# Why is the $\hbar^2$ correction of a one-component plasma the same in the fluid and in the crystal?

**Question.** I am working through the semiclassical expansion of the free energy. My system is $N$ identical ions of charge $q=Ze$ and mass $M$ in a rigid, uniform, neutralising background. The first quantum correction contains the Laplacian of the potential energy, averaged over the classical configurations, so I expected to need the pair correlation function. A short argument with Poisson's equation seems to give

$$\frac{F_q}{Nk_BT}=\frac{1}{24}\left(\frac{\hbar\omega_p}{k_BT}\right)^2$$

whatever the coupling strength. Is that right? How can it agree with a crystal, which has a whole spectrum of phonon frequencies? And what does it amount to for an oxygen plasma at the point where a white dwarf crystallises?

---

**Answer.** It is right, and the phonon spectrum agrees because the squared frequencies at each wavevector add up to $\omega_p^2$. The seven problems below build this up, each followed by its solution.

**Conventions and premises.** SI units are used, with $\beta=1/k_BT$, $n=N/V$ and $\omega_p^2=q^2n/(\varepsilon_0M)$. The quantum part $F_q$ is the term of order $\hbar^2$ in $F-F_{cl}$, where $F_{cl}$ is the classical free energy including the momentum integral. The ions are nonrelativistic points in a periodic cubic cell of side $L$ and volume $V=L^3$. Boltzmann counting is used: the partition function has a factor $1/N!$, and exchange is left out. The expansion in $\hbar$ is an asymptotic one at fixed $N$, $V$ and $T$, and $N\to\infty$ at fixed $n$ comes afterwards.

## Problem 1: the Boltzmann operator to order $\hbar^2$

Collect all coordinates in a vector $x$ with $3N$ components and all momenta in $p$. For $H=p^2/2M+U(x)$, find the partition function to order $\hbar^2$.

**Solution.** Take the trace in plane waves and write

$$e^{-\beta H}e^{ip\cdot x/\hbar}=e^{ip\cdot x/\hbar}\,e^{-\beta(p^2/2M+U)}\,w(x,p,\beta),\qquad w(\beta=0)=1 .$$

The left side obeys $\partial_\beta\psi=-H\psi$. Inserting the right side and cancelling the common factors gives

$$\partial_\beta w=e^{\beta U}\left[\frac{i\hbar}{M}\,p\cdot\nabla+\frac{\hbar^2}{2M}\nabla^2\right]\left(e^{-\beta U}w\right).$$

Now set $w=1+\hbar w_1+\hbar^2w_2+\dots$. At first order $\partial_\beta w_1=-(i\beta/M)\,p\cdot\nabla U$, hence

$$w_1=-\frac{i\beta^2}{2M}\,p\cdot\nabla U .$$

At second order,

$$\partial_\beta w_2=\frac{\beta^2}{2M^2}\left[(p\cdot\nabla)^2U-\beta(p\cdot\nabla U)^2\right]+\frac{1}{2M}\left[\beta^2|\nabla U|^2-\beta\nabla^2U\right],$$

and integration from $0$ to $\beta$ yields

$$w_2=\frac{\beta^3}{6M^2}(p\cdot\nabla)^2U-\frac{\beta^4}{8M^2}(p\cdot\nabla U)^2+\frac{\beta^3}{6M}|\nabla U|^2-\frac{\beta^2}{4M}\nabla^2U .$$

In the periodic cell the momenta form a lattice. By Poisson summation, replacing the sum over $p$ by an integral costs terms of order $e^{-ML^2/(2\beta\hbar^2)}$, up to powers of $\hbar$. These are smaller than every power of $\hbar$ and do not enter the expansion.

The Maxwell distribution has $\langle p_a\rangle=0$ and $\langle p_ap_b\rangle=M\delta_{ab}/\beta$. The term $w_1$ therefore drops out, and

$$\langle w_2\rangle_p=-\frac{\beta^2}{12M}\nabla^2U+\frac{\beta^3}{24M}|\nabla U|^2. \tag{1}$$

With $\langle\cdot\rangle$ for the average over configurations with weight $e^{-\beta U}$, the partition function is $Z_{cl}\,(1+\hbar^2\langle\langle w_2\rangle_p\rangle)$ to this order.

## Problem 2: one average instead of two

Show that the squared force in (1) can be eliminated, also for ions that repel with a Coulomb force, and find $F_q$.

**Solution.** Integrate the divergence of $e^{-\beta U}\nabla U$ over the periodic cell. There is no outer boundary. The places that need care are the contacts between two ions, where $U$ contains $q^2/(4\pi\varepsilon_0r)$. The flux through a small sphere around a contact is proportional to

$$4\pi r^2\,\frac{q^2}{4\pi\varepsilon_0r^2}\,e^{-\beta q^2/(4\pi\varepsilon_0r)}\;\longrightarrow\;0\qquad(r\to0).$$

The contacts contribute nothing, so

$$0=\int\nabla\cdot\left(e^{-\beta U}\nabla U\right)dx=\int e^{-\beta U}\left(\nabla^2U-\beta|\nabla U|^2\right)dx ,$$

or $\beta\langle|\nabla U|^2\rangle=\langle\nabla^2U\rangle$. Here $\nabla^2U$ is the Laplacian away from contacts. The coefficients in (1) combine as $-\tfrac1{12}+\tfrac1{24}=-\tfrac1{24}$, and $F=-k_BT\ln Z$ gives the Wigner–Kirkwood term

$$F_q=\frac{\hbar^2\beta}{24M}\langle\nabla^2U\rangle. \tag{2}$$

The Laplacian acts on all $3N$ coordinates, so it is a sum over the ions.

## Problem 3: a check of the coefficient in (2)

A plane rotor with moment of inertia $J$ moves in the potential $u_0\cos\theta$. Compare (2) with a direct diagonalisation.

**Solution.** Let $s=\hbar^2\beta/J$ and $u=\beta u_0$. The classical partition function is $Z_{cl}=\sqrt{2\pi/s}\,I_0(u)$, with $I_\nu$ the modified Bessel functions. The classical average is $\langle\cos\theta\rangle=-I_1(u)/I_0(u)$. With $J$ in place of $M$ and $\theta$ in place of $x$, (2) becomes

$$\beta F_q=\frac{s}{24}\,\langle-u\cos\theta\rangle=\frac{su}{24}\,\frac{I_1(u)}{I_0(u)} .$$

In the basis $e^{im\theta}$ the matrix of $\beta H$ has $sm^2/2$ on the diagonal and $u/2$ beside it. Take the assumed values $s=$ 0.05 and $u=$ 1, and cut the basis at $|m|\le$ 40. The trace of $e^{-\beta H}$ then gives $-\ln(Z/Z_{cl})=$ 9.28 × 10⁻⁴, and the formula gives 9.30 × 10⁻⁴. The two agree within 1/100, so a coefficient of 1/12 or a reversed sign is ruled out.

## Problem 4: the Laplacian of the Coulomb energy

Write down the potential energy of the ions with their background, and show that $\nabla^2U$ has the same value in every configuration without contacts.

**Solution.** In the periodic cell two ions at separation $\mathbf r$ have the energy

$$v(\mathbf r)=\frac{q^2}{\varepsilon_0V}\sum_{\mathbf k\ne0}\frac{e^{i\mathbf k\cdot\mathbf r}}{k^2},\qquad U=\sum_{i<j}v(\mathbf r_i-\mathbf r_j)+\text{const}.$$

Leaving out $\mathbf k=0$ is what includes the background: each ion is accompanied by a uniform charge density $-q/V$, and together these make $-qn$. The constant holds the energy of each ion with its own periodic images. Poisson's equation for this pair energy reads

$$\nabla^2v=-\frac{q^2}{\varepsilon_0}\left[\delta(\mathbf r)-\frac1V\right].$$

The delta function acts at contact, where Problem 2 has shown that nothing is contributed. Everywhere else $\nabla^2v=q^2/(\varepsilon_0V)$, a constant that comes from the background alone. Ion $i$ interacts with $N-1$ others, so

$$\nabla_i^2U=(N-1)\frac{q^2}{\varepsilon_0V}=\left(1-\frac1N\right)M\omega_p^2. \tag{3}$$

Individual second derivatives of $U$ do depend on where the other ions are. Their sum over the three directions does not.

## Problem 5: the free energy and what follows from it

Find $F_q$ for the plasma. Derive the corrections to energy, entropy, pressure and heat capacity, and decide whether the correction moves the melting temperature at fixed density.

**Solution.** Since $\nabla^2U$ is constant, its average needs no correlation function. Summing (3) over the $N$ ions and inserting it in (2) gives

$$\frac{F_q}{Nk_BT}=\left(1-\frac1N\right)\frac{\eta^2}{24}\;\longrightarrow\;\frac{\eta^2}{24},\qquad\eta=\frac{\hbar\omega_p}{k_BT}. \tag{4}$$

The classical coupling parameter

$$\Gamma=\frac{q^2}{4\pi\varepsilon_0ak_BT},\qquad a=\left(\frac{3}{4\pi n}\right)^{1/3},$$

does not appear separately: at given $\eta$ the correction is the same for every $\Gamma$.

At fixed $N$, $F_q$ is proportional to $1/(VT)$, and differentiation gives

| Quantity | Quantum part of order $\hbar^2$ |
|---|---|
| Energy, $\partial(\beta F)/\partial\beta$ | $E_q=Nk_BT\,\eta^2/12$ |
| Entropy, $-\partial F/\partial T$ | $S_q=Nk_B\,\eta^2/24$ |
| Pressure, $-\partial F/\partial V$ | $P_q=nk_BT\,\eta^2/24$ |
| Heat capacity at constant volume | $C_q=-Nk_B\,\eta^2/12$ |

For the melting temperature, let $\Delta$ denote fluid minus crystal at the same $n$ and $T$, with an entropy jump $\Delta S\neq0$. Near the classical melting temperature $T_m$,

$$\Delta F=-\Delta S\,(T-T_m)+\Delta F_q ,$$

so the transition shifts by $\Delta F_q/\Delta S$. By (4), $F_q$ is the same function of $n$ and $T$ on both sides. Hence $\Delta F_q=0$, and the shift at order $\hbar^2$ vanishes. The entropy jump keeps its classical value at this order too.

## Problem 6: the same result from phonons

Let the ions vibrate harmonically about a stable Bravais lattice with $N$ sites in the cell. Derive Kohn's sum rule, recover (4), and bound the terms beyond $\hbar^2$.

**Solution.** Let $K(\mathbf R)$ be the $3\times3$ matrix of second derivatives of $v$ at the lattice vector $\mathbf R$. The restoring force on ion $i$ is $-\sum_jK(\mathbf R_{ij})(\mathbf u_i-\mathbf u_j)$, with $\mathbf u_i$ the displacements. For a wave of wavevector $\mathbf k$, the squared frequencies are therefore the eigenvalues of

$$D(\mathbf k)=\frac1M\sum_{\mathbf R\ne0}K(\mathbf R)\left(1-e^{-i\mathbf k\cdot\mathbf R}\right).$$

The trace of $K(\mathbf R)$ is $\nabla^2v=q^2/(\varepsilon_0V)$ at every $\mathbf R\neq0$. For an allowed $\mathbf k\neq0$ in the first Brillouin zone, $\sum_{\mathbf R\ne0}e^{-i\mathbf k\cdot\mathbf R}=-1$, so

$$\sum_{\nu=1}^{3}\omega_\nu^2(\mathbf k)=\frac{q^2}{\varepsilon_0VM}\left[(N-1)+1\right]=\omega_p^2. \tag{5}$$

At $\mathbf k=0$ all three frequencies vanish, because these modes move the crystal as a whole.

*Smallest example.* Put two ions in the cubic cell, at the corner and at the body centre. By cubic symmetry $K$ at the body centre is isotropic, and a third of its trace falls on each direction. The pair then has three modes at zero and three modes with $\omega^2=\omega_p^2/3$, which add up to $\omega_p^2$.

*Free energy.* An oscillator with $x=\beta\hbar\omega$ has $\beta F=\ln[2\sinh(x/2)]$, and its classical limit is $\ln x$. The product formula for the hyperbolic sine gives

$$\ln\frac{2\sinh(x/2)}{x}=\sum_{m=1}^{\infty}\ln\left(1+\frac{x^2}{4\pi^2m^2}\right).$$

For $y\ge0$ one has $y-y^2/2\le\ln(1+y)\le y$. With $\sum m^{-2}=\pi^2/6$ and $\sum m^{-4}=\pi^4/90$ this becomes

$$\frac{x^2}{24}-\frac{x^4}{2880}\;\le\;\ln\frac{2\sinh(x/2)}{x}\;\le\;\frac{x^2}{24}. \tag{6}$$

The leading term involves only $\omega^2$. Summed over the $N-1$ nonzero wavevectors with (5), it gives $(N-1)\eta^2/24$. This is (4) again, including the factor $1-1/N$. The shape of the phonon spectrum cancels out, just as the pair correlations did.

*Higher orders.* Stability means that no $\omega_\nu^2$ is negative, so by (5) none exceeds $\omega_p^2$. Hence $\sum_\nu\omega_\nu^4\le\omega_p^2\sum_\nu\omega_\nu^2=\omega_p^4$. For $N\to\infty$, (6) then encloses the full quantum part of the harmonic crystal:

$$\frac{\eta^2}{24}\left(1-\frac{\eta^2}{120}\right)\;\le\;\frac{F-F_{cl}}{Nk_BT}\;\le\;\frac{\eta^2}{24}. \tag{7}$$

## Problem 7: oxygen at white dwarf crystallisation

Treat the matter as bare oxygen nuclei with $Z=$ 8 and $M=$ 16 amu in a rigid uniform electron background. Assume a mass density $\rho=$ 10⁶ g/cm³ and crystallisation at $\Gamma_m=$ 175, also an assumed value. The mass of the electrons is left out of $\rho$. Find the crystallisation temperature and the quantum correction there, and then see how the correction varies with density.

**Solution.** The ion density is $n=\rho/M=$ 3.76 × 10²⁸ cm⁻³, and the ion-sphere radius is $a=$ 1.85 pm. Solving the definition of $\Gamma$ for the temperature gives

$$T_m=\frac{q^2}{4\pi\varepsilon_0ak_B\Gamma_m},$$

which is 3.30 × 10⁶ K. By Problem 5, this temperature needs no correction at order $\hbar^2$.

The plasmon energy is $\hbar\omega_p=$ 337 eV and the thermal energy is $k_BT_m=$ 284 eV. Their ratio is $\eta=$ 1.19, so

$$\frac{F_q}{Nk_BT_m}=\frac{\eta^2}{24}$$

equals 0.0586, or 16.7 eV per ion. The quantum pressure is the same fraction, 0.0586, of $nk_BT_m$.

Although $\eta$ is larger than one here, the bound (7) is tight. In the harmonic crystal, the terms beyond $\hbar^2$ lower the correction by at most the fraction $\eta^2/120=$ 0.0117. The small coefficients in (6) are the reason.

The ratio $\eta$ is varied in the plot, which shows the bounds of (7) for $N\to\infty$ and the full harmonic result for two model spectra that obey (5) at every wavevector: three equal frequencies, or one mode at $\omega_p$ and two at zero. All four curves merge at small $\eta$, and the two spectra separate visibly only at larger $\eta$, where they stay between the bounds. The vertical line marks oxygen at crystallisation for $\rho=$ 10⁶ g/cm³, with $\eta=$ 1.19.

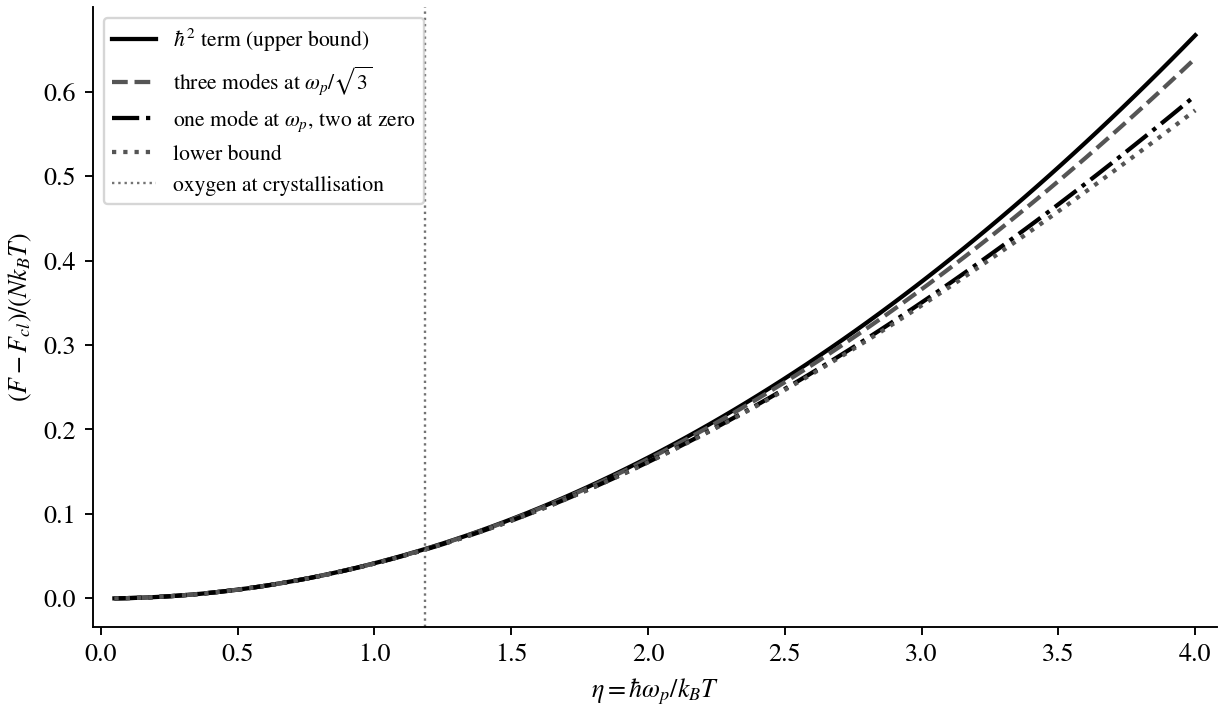

The heat capacity changes by $-\eta^2/12=$ −0.117 in units of $k_B$ per ion. A classical harmonic crystal has 3 in these units, by equipartition.

*Dependence on density.* Inserting $T_m$ in $\eta$ and using $n=3/(4\pi a^3)$ gives

$$\frac{\eta^2}{24}=\frac{\Gamma_m^2}{8R_s},\qquad R_s=\frac{Mq^2a}{4\pi\varepsilon_0\hbar^2}. \tag{8}$$

Since $a\propto\rho^{-1/3}$, the correction at crystallisation grows as $\rho^{1/3}$, and so does $T_m$. With the same assumed $\Gamma_m$ and three assumed densities:

| $\rho$ (g/cm³) | $T_m$ (K) | $\eta$ | $\eta^2/24$ | lower bound from (7) |
|---|---|---|---|---|
| 10⁵ | 1.53 × 10⁶ | 0.808 | 0.0272 | 0.0271 |
| 10⁶ | 3.30 × 10⁶ | 1.19 | 0.0586 | 0.0579 |
| 10⁷ | 7.11 × 10⁶ | 1.74 | 0.126 | 0.123 |

The last column belongs to the harmonic crystal. The column before it is the $\hbar^2$ term on both sides of the transition: (4) fixes it through the density and the temperature, and fluid and crystal share both.